Removal curve of chlorinated GaAs(100): the single-yield assumption

Model

The surface holds N₀ Cl atoms per area, x on each of n = N₀/x surface atoms (sites). Ions remove a chlorinated site as MClₓ. Chlorine leaves in no other way, does not move between sites and is not resupplied. The yields, in atoms per ion, are Y on the fully chlorinated surface and Y₀ on the bare one, each weighted by its area fraction.

Let θ be the chlorinated fraction of sites, F the ion fluence, u = YF/n = xYF/N₀ and r = Y₀/Y, with 0 < r < 1. Each lost site counts one atom, and the bare area sputters. The number R of atoms removed per area therefore obeys

R/n = 1 − θ + r ∫₀ᵘ [1 − θ(s)] ds. (1)

Where the assumption enters

If all sites share one yield, n dθ/dF = −Yθ, so θ = exp(−u). Then (1) gives

R₀ = (N₀/x)(1 − exp(−u)) + Y₀[F − (N₀/(xY))(1 − exp(−u))]. (2)

Dropping it

Assume equal numbers of Ga and As sites, of equal area and with a common Y₀. Give the two kinds chlorine numbers x₊ and x₋, with mean x, and yields Y± = Y(1 ± δ), with 0 ≤ δ < 1. Each kind decays independently, n dθ±/dF = −Y±θ±, so

θ = (θ₊ + θ₋)/2 = exp(−u) cosh(δu). (3)

The chlorine numbers enter (1) only through n = N₀/x, so averaging them costs nothing in this model. Averaging the yields does: the fast sites go first, and the mean yield of the survivors falls as −n d(ln θ)/dF = Y[1 − δ tanh(δu)].

Inserting (3) in (1) and summing over both signs,

R/n = ru + ½ Σ± [1 − r/(1 ± δ)][1 − exp(−(1 ± δ)u)]. (4)

First correction

Equation (3) is even in δ, so there is no linear term. For δu ≪ 1, put cosh(δu) ≈ 1 + δ²u²/2 in (1):

R − R₀ = −nδ²g(u) + O(δ⁴),

g(u) = ½u² exp(−u) + r[1 − (1 + u + u²/2) exp(−u)]. (5)

The first term of g is delayed product removal. The second is sputtering lost because bare area appears later. All higher terms of the cosh series are positive, so (5) is a lower bound on the deficit R₀ − R.

Since g′ = u exp(−u)[1 − (1 − r)u/2], the correction peaks at u* = 2/(1 − r), where g = r + (2 − r) exp(−u*). For u → ∞, (4) and (2) give a lasting deficit nrδ²/(1 − δ²).

Clearing the surface to θ = ε requires u − ln cosh(δu) = L, with L = ln(1/ε). Hence

u = L(1 + δ²L/2) + O(δ⁴). (6)

Size for the GaAs(100) model

Assume N₀ = 1.2 × 10¹⁵ cm⁻², x = 2, Y = 0.5, Y₀ = 0.02 and δ = 0.3. The results belong to these model parameters.

At F = 3.6 × 10¹⁵ cm⁻², u = 3 and (2) gives R₀ = 6.19 × 10¹⁴ cm⁻². The first correction lowers this by 1.33 × 10¹³ cm⁻², or 2.2 %. The full expression (4) lowers it by 2.3 %.

The first correction peaks at u* = 2.08, where it is 2.6 % of n. The lasting deficit is 0.40 % of n.

The deficit (R₀ − R)/n is plotted against u for δ = 0.3 and r = 0.04, from the full expression (4) and from the first correction (5). The first correction stays below the full result and follows it closely up to the peak near u*. Beyond the peak most of the deficit is recovered as the slow sites are removed, and the full curve levels off at the lasting deficit rδ²/(1 − δ²) left by the lost sputtering.

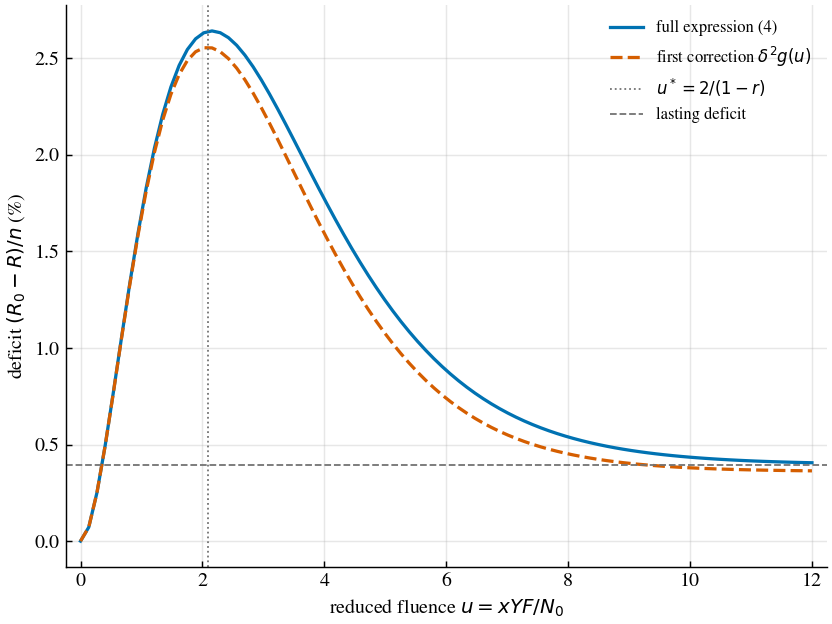

For ε = 0.01, the single-yield model needs F = 5.53 × 10¹⁵ cm⁻². Equation (6) raises this by 21 %, and the numerical root of θ = ε with (3) by 22 %. Here the relative error of the mean yield is over five times larger for the clearing fluence than for the removal at the fluence above.